\section*{The Budd--Vannimenus theorem and the response of a jellium edge}

\paragraph{Which energy, and which sign.}
A fixed positive background of number density $\bar n$ fills the half-space $z<0$, and the electrons, of density $n(z)$, are in their ground state. Units are SI, $e>0$ is the elementary charge, $\varepsilon_0$ is the vacuum permittivity, and a prime denotes $d/dz$. The electrostatic energy of an electron is $v=-e\phi$, where $\phi$ is the potential of all charges, the electrons included; $v$ contains no exchange or correlation potential. If $e\,n_+(z)$ is the density of all fixed charge, Poisson's equation reads
\begin{equation}\label{eq:poisson}
v''=\frac{e^2}{\varepsilon_0}\,(n_+-n).
\end{equation}
Deep inside, the electrons are taken to form a uniform, spin-unpolarised gas of density $\bar n$, and $v$ tends to a constant $v_b$. The subject is the difference $\Delta=v(0)-v_b$ between the edge of the background and the interior. For a neutral face bordering on vacuum, called the bare face below, the Budd--Vannimenus theorem states that $\Delta$ equals
\begin{equation}\label{eq:bv}
\Delta_0=\bar n\,\frac{d\epsilon}{d\bar n}=\frac{p}{\bar n}.
\end{equation}
Here $\epsilon(\bar n)$ is the whole energy per electron of the uniform gas, kinetic as well as exchange and correlation, and $p=\bar n^2\,d\epsilon/d\bar n$ is its pressure.

\paragraph{The question.}
Define $r_s$ by $4\pi(r_sa_0)^3/3=1/\bar n$, with $a_0$ the Bohr radius, and start from the bare face at the density of aluminium, $r_s=2.07$. What are the sign and size of the shift $\delta\Delta$ when (1) the density is changed, (2) exchange and correlation are removed, (3) the face is charged, (4) a repulsive barrier is placed against it, or (5) a second jellium replaces the vacuum?

\paragraph{What is varied in the proof.}
Changes 3 to 5 put something outside the face, so the proof is given with two additions: fixed charge of density $e\,n_{\rm ext}(z)$ at $z>0$, and a non-electrostatic potential energy $U(z)$ that acts on the electrons and vanishes in the interior. Take a slab $-L<z<0$ whose left face is the mirror image of its right face, additions included, and let the whole be neutral. Move each face outward by a small distance $s$, together with its additions, and dilute the background so that $\bar nL$ and the number of electrons stay fixed. The change of the energy per area, $\mathcal E$, can be found in two ways.

\paragraph{Why the surface energy drops out.}
For a thick slab we take as a premise that $\mathcal E=\bar nL\,\epsilon(\bar n)+2\gamma(\bar n)+R$, where $\gamma$ is the energy per area of one face with its additions, and the remainder $R$ has a derivative $dR/dL$ that vanishes as $L\to\infty$. At fixed $\bar nL$ we have $d\bar n/dL=-\bar n/L$, and so
\begin{equation}\label{eq:bulk}
\frac{d\mathcal E}{dL}=-p-\frac{2\bar n}{L}\frac{d\gamma}{d\bar n}+\frac{dR}{dL}\;\longrightarrow\;-p .
\end{equation}
The stretch changes the density by an amount of order $1/L$. The bulk term, being proportional to $L$, keeps a finite derivative, while the surface term does not.

\paragraph{Why the edge is singled out.}
The ground-state energy is stationary with respect to the electronic state, so the rearrangement of the electrons contributes nothing at first order in $s$. This is the Hellmann--Feynman theorem. It also covers an approximate energy functional that is minimised over the electrons, provided the fixed charge enters through the electrostatic energy alone. A change $\delta n_+$ then costs $-\int v\,\delta n_+\,dz$, which includes the self-energy of the fixed charge because $\phi$ is the total potential.

The background gains $\bar ns$ charges per area at each edge and loses the density $2s\bar n/L$ throughout. This costs $-2s\bar n\,[v(0)-\langle v\rangle]$, where $\langle v\rangle$ is the average over the slab: the value $v(0)$ appears because the edge is where charge is added. Displacing the additions on the right changes $U$ by $-sU'$ and $n_{\rm ext}$ by $-sn_{\rm ext}'$. After an integration by parts in the second case, these cost $-s\int nU'\,dz$ and $-s\int n_{\rm ext}v'\,dz$, and the left face contributes the same. Since $L$ grows by $2s$ and $\langle v\rangle\to v_b$, comparison with Eq.~\eqref{eq:bulk} gives
\begin{equation}\label{eq:balance}
\bar n\,\Delta=p-\int nU'\,dz-\int n_{\rm ext}\,v'\,dz ,
\end{equation}
with the integrals taken over one face. Without additions this is Eq.~\eqref{eq:bv}.

\paragraph{Two ways to read $\Delta$.}
The electric field along $z$ is $v'/e$, so $\bar n\Delta=\int_{-\infty}^0\bar n\,v'\,dz$ is the outward electric force per area on the background. The two integrals in Eq.~\eqref{eq:balance} are the outward forces per area on the source of $U$ and on the external charge. The equation therefore shares the pressure of the gas among three supports. To predict a sign, ask whether a change alters the pressure or hands part of it to another support.

A second reading follows from an integration by parts with Eq.~\eqref{eq:poisson}, provided $zv'\to0$ in the interior:
\begin{equation}\label{eq:moment}
\Delta=\frac{e^2}{\varepsilon_0}\int_{-\infty}^0|z|\,\bigl[\bar n-n(z)\bigr]\,dz .
\end{equation}
Thus the theorem fixes the first moment of the electron deficit inside the background.

\paragraph{The gas used for the numbers.}
Let $E_h$ be the hartree, $k_F=(9\pi/4)^{1/3}/(r_sa_0)$ the Fermi wave number and $E_F=\frac12(k_Fa_0)^2E_h$ the Fermi energy. Write $\epsilon=t+\epsilon_x+\epsilon_c$, with
\begin{equation}\label{eq:gas}
t=\frac35E_F,\qquad
\epsilon_x=-\frac{3k_Fa_0}{4\pi}E_h,\qquad
\epsilon_c=-\frac{a}{r_s+b}E_h .
\end{equation}
The first two are the kinetic and exchange energies of the uniform gas. The third is a model correlation energy of Wigner's form, with the assumed parameters $a=0.44$ and $b=7.8$; numbers that depend on them belong to this model. Since $\bar n\,d/d\bar n=-(r_s/3)\,d/dr_s$,
\begin{equation}\label{eq:parts}
\Delta_0=\frac23t+\frac13\epsilon_x-\frac{a\,r_s}{3(r_s+b)^2}E_h .
\end{equation}
At $r_s=2.07$ the density is $182$~nm$^{-3}$, and the three terms are $4.68$~eV, $-2.01$~eV and $-0.0848$~eV. They add to $\Delta_0=2.59$~eV, which corresponds to $p=75.2$~GPa. The energy per electron is $\epsilon=-0.219$~eV.

\paragraph{A check that does not use the slab.}
In the Thomas--Fermi model exchange and correlation are dropped and the kinetic energy is evaluated at the local density, so that $E_F(n/\bar n)^{2/3}+v=E_F+v_b$ wherever $n>0$. Put $w=1-(v-v_b)/E_F$ and $x=z/\lambda$, with $\lambda^2=\varepsilon_0E_F/(e^2\bar n)$. Then $n/\bar n=w^{3/2}$, and Eq.~\eqref{eq:poisson} becomes $d^2w/dx^2=w^{3/2}-1$ inside and $d^2w/dx^2=w^{3/2}$ outside. The slope vanishes deep inside, where $w\to1$, and far outside, where $w\to0$. One integration from each end gives
\begin{equation}\label{eq:tf}
\frac12\left(\frac{dw}{dx}\right)^2=
\begin{cases}
\frac25\,(w^{5/2}-1)+1-w, & x<0,\\[2pt]
\frac25\,w^{5/2}, & x>0.
\end{cases}
\end{equation}
Both $w$ and its slope are continuous at the edge, so $w(0)=3/5$. Hence $\Delta=\frac25E_F=\frac23t$, as Eq.~\eqref{eq:bv} requires for $\epsilon=t$. The model also supplies an edge density, $n(0)/\bar n=(3/5)^{3/2}=0.465$, which is needed for change 4.

\subsection*{Change 1: the density}

\paragraph{Reasoning.}
In Eq.~\eqref{eq:parts} the positive kinetic term varies as $\bar n^{2/3}$ and the negative exchange term as $\bar n^{1/3}$. At the starting density the kinetic term is the larger in magnitude, it has the larger exponent, and the correlation term is smaller than either. Compression should therefore raise $\Delta$ and expansion should lower it. The shift should be of the order of $\Delta_0$ times the fractional change of density.

\paragraph{Calculation.}
A second application of $\bar n\,d/d\bar n$ gives, to first order,
\begin{equation}\label{eq:slope}
\delta\Delta=S\,\frac{\delta\bar n}{\bar n},\qquad
S=\frac49t+\frac19\epsilon_x+\frac{a\,r_s(b-r_s)}{9(r_s+b)^3}E_h .
\end{equation}
Here $S=2.47$~eV, so raising the density by 1\% raises $\Delta$ by $24.7$~meV.

For an expansion, let the background dilate as aluminium does on heating, while the electrons stay in their ground state. The compiled linear expansion coefficient is $\alpha=23.1$~ppm/K at $293$~K (Kaye and Laby), and we hold it constant over a rise of $\delta T=100$~K. Then $\delta\bar n/\bar n=-3\alpha\,\delta T=-0.693\%$, and the model gives $\delta\Delta=-17.1$~meV.

\paragraph{A large expansion reverses the sign of $\Delta$ itself.}
By Eq.~\eqref{eq:bv}, $\Delta_0$ vanishes where $\epsilon$ has its minimum, which for Eq.~\eqref{eq:gas} is at $r_s=4.30$. At $r_s=5$ the gas is under tension and $\Delta_0=-0.151$~eV. Equation~\eqref{eq:moment} turns this into a statement about the profile. A density that stays at or below $\bar n$ cannot give a negative integral, so at this $r_s$ the electron density must exceed $\bar n$ somewhere inside the background.

The difference $\Delta_0$ of the bare face is plotted against $r_s$, with the three terms of Eq.~\eqref{eq:parts} added one at a time and with $a=0.44$ and $b=7.8$ held fixed. The kinetic term alone falls on expansion but stays positive. Exchange lowers the curve enough to make it change sign, and the model correlation lowers it only slightly further, bringing the zero to $r_s=4.30$.

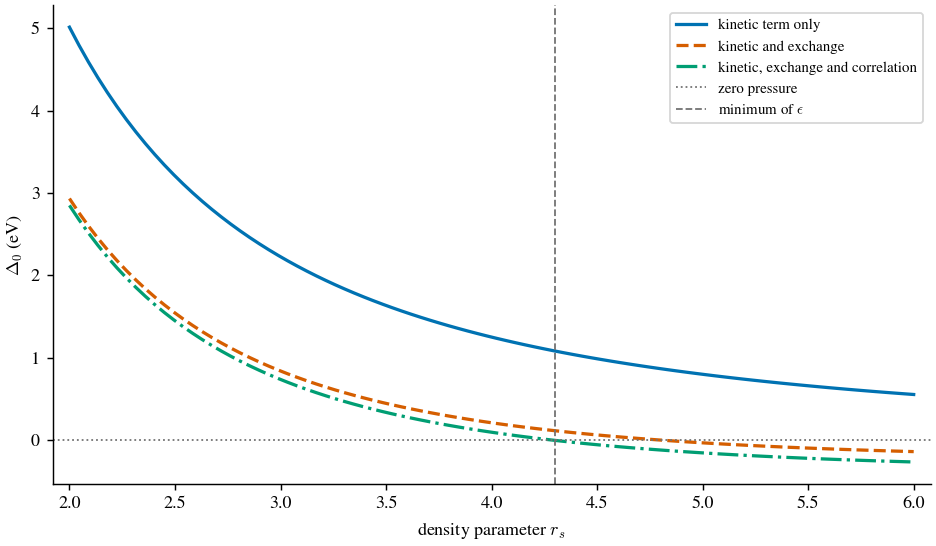

\subsection*{Change 2: exchange and correlation removed}

\paragraph{Reasoning.}
Both $\epsilon_x$ and $\epsilon_c$ become more negative on compression, so both lower the pressure. Without them the background has more pressure to carry, and $\Delta$ must rise. Since $\epsilon_x\propto\bar n^{1/3}$, exchange accounts for a rise of one third of $|\epsilon_x|$.

\paragraph{Calculation.}
Dropping the last two terms of Eq.~\eqref{eq:parts} gives
\begin{equation}\label{eq:noxc}
\delta\Delta=-\frac13\epsilon_x+\frac{a\,r_s}{3(r_s+b)^2}E_h=2.09~\mathrm{eV},
\end{equation}
and $\Delta$ becomes $\frac25E_F=4.68$~eV. This value holds whether the kinetic energy is computed from orbitals, as in the Hartree approximation, or from the local density, as in Eq.~\eqref{eq:tf}, because the two share the same $\epsilon(\bar n)$.

Removing correlation alone raises $\Delta$ by $84.8$~meV. In the energy, correlation is $20\%$ of exchange, but in $\Delta_0$ it is $4.2\%$ of exchange. The theorem weights each contribution by its logarithmic derivative with respect to density, which is $1/3$ for exchange and the smaller $r_s/[3(r_s+b)]$ for the model correlation.

\subsection*{Change 3: the face is charged}

\paragraph{Reasoning.}
Give the face a charge $\sigma$ per area by removing or adding electrons, and put the opposite charge on a fixed parallel sheet outside. We require that the sheet lie beyond the electron tail and that no electrons gather at it. The interior, and with it $p$, is unchanged. The sheet is attracted inward for either sign of $\sigma$, so it takes a negative share of the outward force, and the background carries more than $p$. Thus $\Delta$ should rise for both signs, by a fraction equal to the ratio of the electrostatic tension to $p$.

\paragraph{Calculation.}
The field in the gap is $F=\sigma/\varepsilon_0$, and beyond the sheet it is zero. The sheet has $\int n_{\rm ext}\,dz=-\sigma/e$ and feels the mean of the slopes on its two sides, $v'=eF/2$. The last integral in Eq.~\eqref{eq:balance} is therefore $-\varepsilon_0F^2/2$, and
\begin{equation}\label{eq:field}
\delta\Delta=\frac{\varepsilon_0F^2}{2\bar n}=\frac{\sigma^2}{2\varepsilon_0\bar n}.
\end{equation}
A field of $2$~V/nm corresponds to $0.111$ elementary charges per nm$^2$ and a tension of $17.7$~MPa. It raises $\Delta$ by $0.609$~meV, less than a thousandth of $\Delta_0$.

The Thomas--Fermi model confirms the factor for $F>0$. Its density then ends at a point where $w=0$ and $dw/dx=-f$, with $f=eF\lambda/E_F$. This adds $f^2/2$ to the outer line of Eq.~\eqref{eq:tf}, so that $w(0)=3/5-f^2/2$. The shift $E_Ff^2/2$ equals that of Eq.~\eqref{eq:field}.

\paragraph{What the missing linear term implies.}
Suppose that the density inside the background can be expanded as $n(z)+F\,n_1(z)+\dots$, starting from the bare profile. Equation~\eqref{eq:field} has no term linear in $F$, so Eq.~\eqref{eq:moment} requires $\int_{-\infty}^0|z|\,n_1\,dz=0$. The linearly induced density must either vanish throughout the background or change sign within it.

\subsection*{Change 4: a barrier against the face}

\paragraph{Reasoning.}
Model an insulator by a repulsive potential $U(z)$ that rises outward and has no charge or polarisability. It pushes the electron tail inward and so takes over part of the pressure. The background carries less, and $\Delta$ must fall, by the fraction of $p$ that the barrier carries.

\paragraph{Calculation.}
Let $P=\int nU'\,dz$ be the load on the barrier. At fixed $\bar n$, Eq.~\eqref{eq:balance} gives
\begin{equation}\label{eq:wall}
\delta\Delta=-\frac{P}{\bar n},
\end{equation}
whatever the shape of $U$. A load of $1$~GPa gives $-34.4$~meV.

If the height of the barrier is prescribed in place of the load, the profile is needed as well. A step from $0$ to $U_0$ at $z=0$ has $P=U_0\,n(0)$ to first order in $U_0$, with $n(0)$ the edge density of the bare face. Then $\delta\Delta=-U_0\,n(0)/\bar n$. For an assumed height $U_0=0.1$~eV, the Thomas--Fermi edge density gives $-46.48$~meV. Within that model the step can also be treated without expansion: replace $w$ by $w-U_0/E_F$ on the right of the outer line of Eq.~\eqref{eq:tf} and match at the edge again. The result is $-46.44$~meV.

\paragraph{When the load also compresses the metal.}
Let a hydrostatic load $P$ act on the electrons through the barrier, and let the background shrink as a cubic crystal of bulk modulus $B=(C_{11}+2C_{12})/3$ would. The compiled room-temperature values for aluminium, $C_{11}=106.75$~GPa and $C_{12}=60.41$~GPa (Blaschke), give $B=75.9$~GPa. With $\delta\bar n/\bar n=P/B$, Eqs.~\eqref{eq:slope} and \eqref{eq:wall} add at first order:
\begin{equation}\label{eq:load}
\delta\Delta=P\left(\frac SB-\frac1{\bar n}\right).
\end{equation}
At $1$~GPa the compression contributes $32.5$~meV and the barrier $-34.4$~meV. The sum in this model, $-1.9$~meV, is less than a tenth of either part in magnitude. A prediction for a change of pressure must therefore state how the load reaches the face.

\subsection*{Change 5: contact with a second jellium}

\paragraph{Reasoning.}
Fill the space next to the face with a neutral jellium of lower density $n_2$. For $n_2=0$ the face is bare and $\Delta=\Delta_0>0$. For $n_2=\bar n$ the plane $z=0$ lies within a uniform gas and $\Delta=0$. For an intermediate density this suggests a fall by some fraction of $\Delta_0$, with the second background taking over part of the pressure.

\paragraph{Calculation.}
Let $n_{\rm ext}=n_2$ for $0<z<d$. The layer is taken thick enough to have a uniform interior, where $v=v_2$, and a bare outer face, where Eq.~\eqref{eq:bv} applies. The chemical potential of the uniform gas, measured from the local value of $v$, is
\begin{equation}\label{eq:mu}
\mu(\bar n)=\frac{d(\bar n\epsilon)}{d\bar n}=\epsilon(\bar n)+\Delta_0(\bar n).
\end{equation}
Equilibrium between the two interiors requires $v_b+\mu(\bar n)=v_2+\mu(n_2)$, and at the outer face $v(d)=v_2+\Delta_0(n_2)$. Together these give $v(d)-v(0)=\mu(\bar n)-\epsilon(n_2)-\Delta$. The last integral in Eq.~\eqref{eq:balance} is $n_2$ times this difference. Inserting $p=\bar n\Delta_0(\bar n)$ and solving for $\delta\Delta=\Delta-\Delta_0(\bar n)$, we find
\begin{equation}\label{eq:contact}
\delta\Delta=\frac{n_2}{\bar n-n_2}\,\bigl[\epsilon(n_2)-\epsilon(\bar n)\bigr].
\end{equation}
This vanishes as $n_2\to0$ and tends to $-\Delta_0$ as $n_2\to\bar n$, in agreement with the two limits above. It also sharpens the prediction: for $n_2<\bar n$, the shift is negative when the second gas has the lower energy per electron.

For an assumed partner with $r_s=3$, the density ratio is $n_2/\bar n=0.329$ and $\epsilon(n_2)=-1.92$~eV, which lies below $\epsilon(\bar n)$. The shift is $-0.834$~eV, leaving $\Delta=1.75$~eV.

\subsection*{Reading the answers}

\paragraph{Which shifts depend on the model of the gas.}
The shifts from $\Delta_0=2.59$~eV are collected below.
\begin{center}
\begin{tabular}{lr}
\hline
Change & $\delta\Delta$\\
\hline
Density raised by 1\% & $24.7$~meV\\
Background dilated as by $100$~K of heating & $-17.1$~meV\\
Exchange and correlation removed & $2.09$~eV\\
Field of $2$~V/nm, either sign & $0.609$~meV\\
Barrier load of $1$~GPa at fixed density & $-34.4$~meV\\
Contact with a jellium of $r_s=3$ & $-0.834$~eV\\
\hline
\end{tabular}
\end{center}
The entries for the field and the load follow from Eqs.~\eqref{eq:field} and \eqref{eq:wall}, which contain $\bar n$ but not $\epsilon$, so they are independent of the assumed correlation energy. The other four rest on Eq.~\eqref{eq:gas}.

\paragraph{A shift of $\Delta$ is not a shift of the work function.}
The work function of the bare face is the energy of an electron at rest far outside, $v(\infty)$, minus the electrochemical potential $v_b+\mu$. By Eq.~\eqref{eq:mu},
\begin{equation}\label{eq:work}
W=v(\infty)-v_b-\mu=\bigl[v(\infty)-v(0)\bigr]-\epsilon .
\end{equation}
The inner part $\Delta_0$ of the electrostatic rise cancels against the same term in $\mu$. If the model, for which $\mu=2.37$~eV, is assigned the compiled work function of Al(100), $4.31$~eV (Tran 2019), the whole rise $W+\mu$ is $6.68$~eV. The theorem fixes $39\%$ of it, and the remaining $4.09$~eV lies outside the background.

A small change of density shifts $W$ by $\delta[v(\infty)-v(0)]-\Delta_0\,\delta\bar n/\bar n$, and the theorem leaves the first term open. In the Thomas--Fermi model, $v(\infty)-v(0)=E_F\,w(0)=\frac35E_F$, which equals that model's $\epsilon$. Its work function is therefore zero at every density, while its $\Delta$ grows as $\bar n^{2/3}$.